# How the Faraday and Kerr angles of a free-standing magnetised film respond

A free-standing film with Hall conductance $e^2/h$ turns the transmitted polarisation by $\arctan\alpha$ and the reflected one by $\pi/2-\arctan\alpha$, where $\alpha$ is the fine-structure constant. I ask how these angles respond when I reverse the magnetisation, double the Hall conductance, add a substrate, allow a longitudinal current, or give the film a thickness.

## Premises and reference state

I model a topological-insulator film whose two faces are gapped by a perpendicular magnetisation, with the Fermi level in the gap. Each face contributes $\pm e^2/2h$, and I write the total as $\sigma_{xy}=Ne^2/h$, with $N=\pm1$ for aligned faces. I take the response to be linear and local, the conductances to keep their static values, and the relative permeability to be 1.

Until the fifth change the film is a sheet at $z=0$, with

$$j_x=\sigma_{xx}E_x+\sigma_{xy}E_y,\qquad j_y=-\sigma_{xy}E_x+\sigma_{xx}E_y .$$

Light of unit amplitude, polarised along $x$ and varying as $e^{-i\omega t}$, arrives from vacuum along $+z$. The half-space $z>0$ has real index $n\ge1$. I measure each angle right-handedly about its own beam, so $\theta_F$ runs from $x$ towards $y$ and $\theta_K$ from $x$ towards $-y$. Both describe axes and are defined modulo $\pi$.

With $Z_0=\mu_0c$ and $Z_0e^2/h=2\alpha$, I abbreviate

$$a=\alpha N,\qquad g=Z_0\sigma_{xx},\qquad A=1+n+g .$$

The field $\mathbf u=-Z_0\,\hat{\mathbf z}\times\mathbf H$ equals $\pm n\mathbf E$ for a wave along $\pm z$ in a medium of index $n$. Across the sheet $\mathbf E$ is continuous and, by Ampère's law, $\mathbf u$ drops by $Z_0\mathbf j$:

$$\mathbf E_i+\mathbf E_r=\mathbf E_t,\qquad \mathbf E_i-\mathbf E_r-n\mathbf E_t=Z_0\mathbf j .$$

Solving for the $(x,y)$ components gives

$$\mathbf E_t=\frac{2\,(A,\;2a)}{A^2+4a^2},\qquad \mathbf E_r=\frac{\left(-A(A-2)-4a^2,\;4a\right)}{A^2+4a^2}.$$

For real $g$ both waves are linearly polarised, with

$$\tan\theta_F=\frac{2a}{A},\qquad \tan\theta_K=\frac{4a}{A(A-2)+4a^2}. \tag{1}$$

For $g=0$ these become

$$\tan\theta_F=\frac{2\alpha N}{1+n},\qquad \tan\theta_K=\frac{4\alpha N}{n^2-1+4\alpha^2N^2}. \tag{2}$$

From (1), $\cot\theta_F+\cot\theta_K=(A^2+4a^2)/4a$ and $1+\cot^2\theta_F=(A^2+4a^2)/4a^2$. For $N\ne0$ their ratio is therefore independent of $A$:

$$Q\equiv\frac{\cot\theta_F+\cot\theta_K}{1+\cot^2\theta_F}=\alpha N. \tag{3}$$

My reference state is $N=1$, $n=1$, $g=0$. It has $\theta_F=\arctan\alpha$, or 0.4181°, and $\theta_K=\pi/2-\theta_F$, or 89.582°.

My predictions rest on one consequence of the boundary conditions: for $n=1$, $\mathbf E_r=-Z_0\mathbf j/2$. The reflected wave is the radiation of the sheet current. A pure Hall current is perpendicular to $\mathbf E_t$, so the reflected axis is perpendicular to the transmitted one. The reflectance is $R=|\mathbf E_r|^2=a^2/(1+a^2)$.

## 1. I reverse the magnetisation

**Prediction.** The mirror $y\to-y$ reverses $\sigma_{xy}$ and leaves the incident wave unchanged, so both angles should change sign. The two axes stay perpendicular, so each should move by about $2\alpha$.

**Calculation.** Both expressions in (2) are odd in $N$. The Kerr angle becomes -89.582°, which is the same axis as 90.418°. Each axis has moved by $2\arctan\alpha$, or 0.836°.

Reversing one face instead gives $N=0$. Then $\mathbf E_t=\mathbf E_i$ and $\mathbf E_r=0$, so $\theta_F$ vanishes and $\theta_K$ is undefined.

## 2. I double the Hall conductance

**Prediction.** In a model sheet with $N$ = 2 the current doubles to leading order in $\alpha$. The Faraday angle should gain about $\alpha$, the Kerr angle should lose the same amount, and the reflectance should rise about fourfold.

**Calculation.** For the free sheet with $N>0$, (2) gives $\theta_F=\arctan\alpha N$ and $\theta_K=\pi/2-\theta_F$. The Faraday angle gains 0.4181° and the Kerr angle loses 0.4181°. The reflectance grows by the factor $4(1+\alpha^2)/(1+4\alpha^2)$, which is 3.9994.

## 3. I put a medium behind the film

**Prediction.** A bare interface reflects an $x$ component of magnitude $(n-1)/(n+1)$, which competes with the Hall component of magnitude about $\alpha$ along $y$. The Kerr angle should therefore fall to $\pi/4$ near $n-1=2\alpha$, or 0.0146. The Faraday angle scales as $1/(1+n)$ and should by then have fallen by a fraction of about $\alpha$.

**Calculation.** Differentiating (2) at $n=1$ gives

$$\frac{d\theta_F}{dn}=-\frac{a}{2(1+a^2)},\qquad \frac{d\theta_K}{dn}=-\frac{1}{2a(1+a^2)} .$$

Both slopes are negative for $N=1$, and the Kerr slope is larger by $1/\alpha^2$, or 1.88 × 10⁴. Setting $\tan\theta_K=1$ gives

$$n_*=\sqrt{1+4a(1-a)} .$$

Thus $n_*-1$ is 0.0144, and at that index $\theta_F$ has fallen by 0.714 %. The table below includes a model oxide of assumed index 2 and a model semiconductor of assumed index 3.5. By (3), $Q$ stays at $\alpha$ for both.

## 4. I let the free film conduct along the field

**Prediction.** I keep $N=1$ and add a real $\sigma_{xx}$ with an assumed value of 0.1 $e^2/h$. The current now makes the Hall angle $\theta_H=\arctan(\sigma_{xy}/\sigma_{xx})$ with $\mathbf E_t$. The reflected axis follows the current, so $\theta_K$ should fall by about $\arctan(\sigma_{xx}/\sigma_{xy})$, or 5.711°. The extra current reduces the field in the sheet, so $\theta_F$ should fall by a fraction of about $g/2$.

**Calculation.** With $A=2+g$, (1) gives

$$\tan\theta_K=\frac{4a}{g(2+g)+4a^2}=\tan(\theta_H-\theta_F).$$

The Kerr angle falls by 5.710° and the Faraday angle by 0.0729 %. Since $g$ and $n$ enter (1) through their sum, the two angles cannot distinguish a longitudinal conductance from a substrate, and $Q$ is again unchanged. The Kerr angle reaches $\pi/4$ at $g=n_*-1$, where $\sigma_{xx}$ is 0.986 $e^2/h$.

## 5. I give the free film a thickness

I place the faces at $z=0$ and $z=d$, each with $\sigma_{xy}/2$ and with $\sigma_{xx}=0$. Between them is a lossless dielectric of assumed index $m$ = 5. I keep $N=1$ and choose a vacuum wavelength $2\pi/k$ of 0.3 mm.

**Prediction.** To first order in $d$, the dielectric adds a polarisation current equivalent to $g=-i(m^2-1)kd$. This current is in quadrature with the Hall current, so it should open the reflected polarisation into an ellipse without tilting it. The two currents are equal in magnitude at

$$d\approx\frac{2a}{(m^2-1)k},$$

which is 29.0 nm. Beyond that thickness the long axis should lie near $x$ instead of near $y$. The added current delays both circular components alike, so $\theta_F$ should have no term linear in $d$.

**Calculation.** I use the components $E_\pm=E_x\pm iE_y$, for which each face carries $Z_0j_\pm=\mp iaE_\pm$. Let $t_\pm$ and $r_\pm$ be the transmitted and reflected amplitudes, and put $Y_\pm=1\mp ia$ and $\varphi=mkd$. Just inside the back face, $E=t$ and $u=Yt$. Propagating these back to just inside the front face gives

$$E=t\left(\cos\varphi-\frac{iY}{m}\sin\varphi\right),\qquad u=t\,(Y\cos\varphi-im\sin\varphi).$$

The conditions there are $1+r=E$ and $1-r=u+(Y-1)E$. Hence

$$t_\pm=2\,\frac{m}{D_\pm},\qquad r_\pm=\frac{i\left[(m^2-1-a^2)\sin\varphi\pm2ma\cos\varphi\right]}{D_\pm},$$

$$D_\pm=2mY_\pm\cos\varphi-i(m^2+Y_\pm^2)\sin\varphi .$$

The long axes lie at $\theta_F=\arg(t_+t_-^*)/2$ and $\theta_K=-\arg(r_+r_-^*)/2$, and $R=(|r_+|^2+|r_-|^2)/2$. The ratio of the two products is real:

$$\frac{r_+r_-^*}{t_+t_-^*}=\frac{(m^2-1-a^2)^2\sin^2\varphi-4m^2a^2\cos^2\varphi}{4m^2}.$$

It first changes sign at $\varphi_c$, where

$$\tan\varphi_c=\frac{2ma}{m^2-1-a^2}.$$

For this model the corresponding thickness $d_c$ is 29.0 nm. There $r_-=0$ and the reflected light is circular.

For $\varphi<\varphi_c$ the ratio is negative, so $\theta_K=\pi/2-\theta_F$ and $Q=\tan\theta_F$. For $\varphi_c<\varphi<\pi-\varphi_c$ it is positive, so $\theta_K=-\theta_F$ and $Q=0$. The Kerr axis thus jumps by a right angle at $d_c$.

To first order in $a$, and then to second order in $kd$, the Faraday angle is

$$\theta_F\simeq a\,\frac{4m^2\cos^2\varphi+2(m^2+1)\sin^2\varphi}{4m^2\cos^2\varphi+(m^2+1)^2\sin^2\varphi}\simeq a\left[1-\frac{m^4-1}{4}(kd)^2\right].$$

It has no linear term, and at 100 nm it has fallen by 0.0684 %.

## The responses side by side

Each row changes the reference state in the one respect named.

| Change | $\theta_F$ (degrees) | $\theta_K$ (degrees) | $R$ | $Q/\alpha$ |
|---|---|---|---|---|
| none | 0.4181 | 89.582 | 5.32 × 10⁻⁵ | 1.000000 |
| $N=-1$ | -0.4181 | -89.582 | 5.32 × 10⁻⁵ | -1.000000 |
| $N$ = 2 | 0.8362 | 89.164 | 2.13 × 10⁻⁴ | 2.000000 |
| $n$ = 2 | 0.2787 | 0.557 | 0.111 | 1.000000 |
| $n$ = 3.5 | 0.1858 | 0.149 | 0.309 | 1.000000 |
| $\sigma_{xx}$ = 0.1 $e^2/h$ | 0.4178 | 83.872 | 5.37 × 10⁻⁵ | 1.000000 |
| $d$ = 10 nm | 0.4181 | 89.582 | 5.96 × 10⁻⁵ | 0.999993 |
| $d$ = 100 nm | 0.4178 | -0.418 | 6.84 × 10⁻⁴ | 0 |

For $N=1$ and $mkd\ll1$, a Kerr angle near $\pi/2$ requires the Hall current to dominate the reflection. Taken one change at a time, the conditions are $n-1\ll2\alpha$, $\sigma_{xx}\ll e^2/h$ and $d<d_c$. The combination $Q$ keeps the value $\alpha N$ when either of the first two is violated, and drops to zero when the thickness crosses $d_c$.

The Kerr angle falls smoothly, along one and the same curve, with a substrate or a longitudinal conductance, whereas with thickness it stays near $\pi/2$ until it jumps by a right angle at $d_c$. I plot it for $N=1$ against $(n-1)/2\alpha$, $\sigma_{xx}h/e^2$ or $d/d_c$, making one change at a time and keeping $m$ = 5 for the thick film. The smooth curve passes $\pi/4$ at 0.986, so on these scales all three changes remove the large Kerr angle near 1.

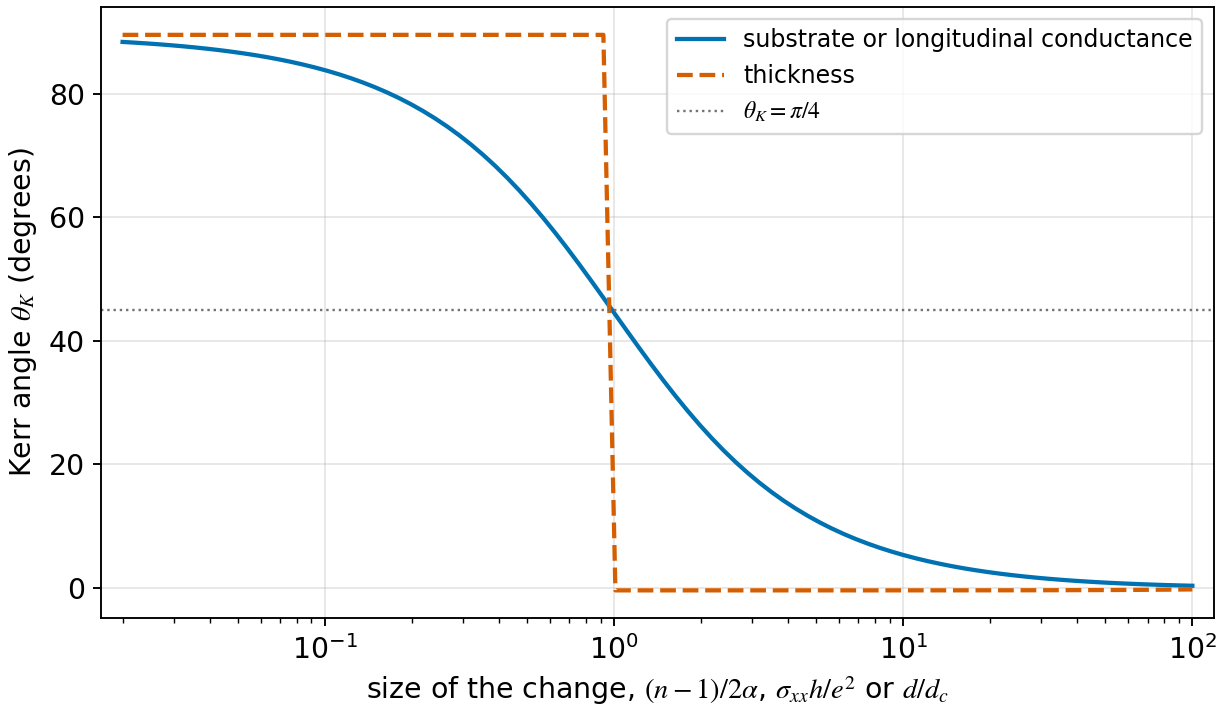

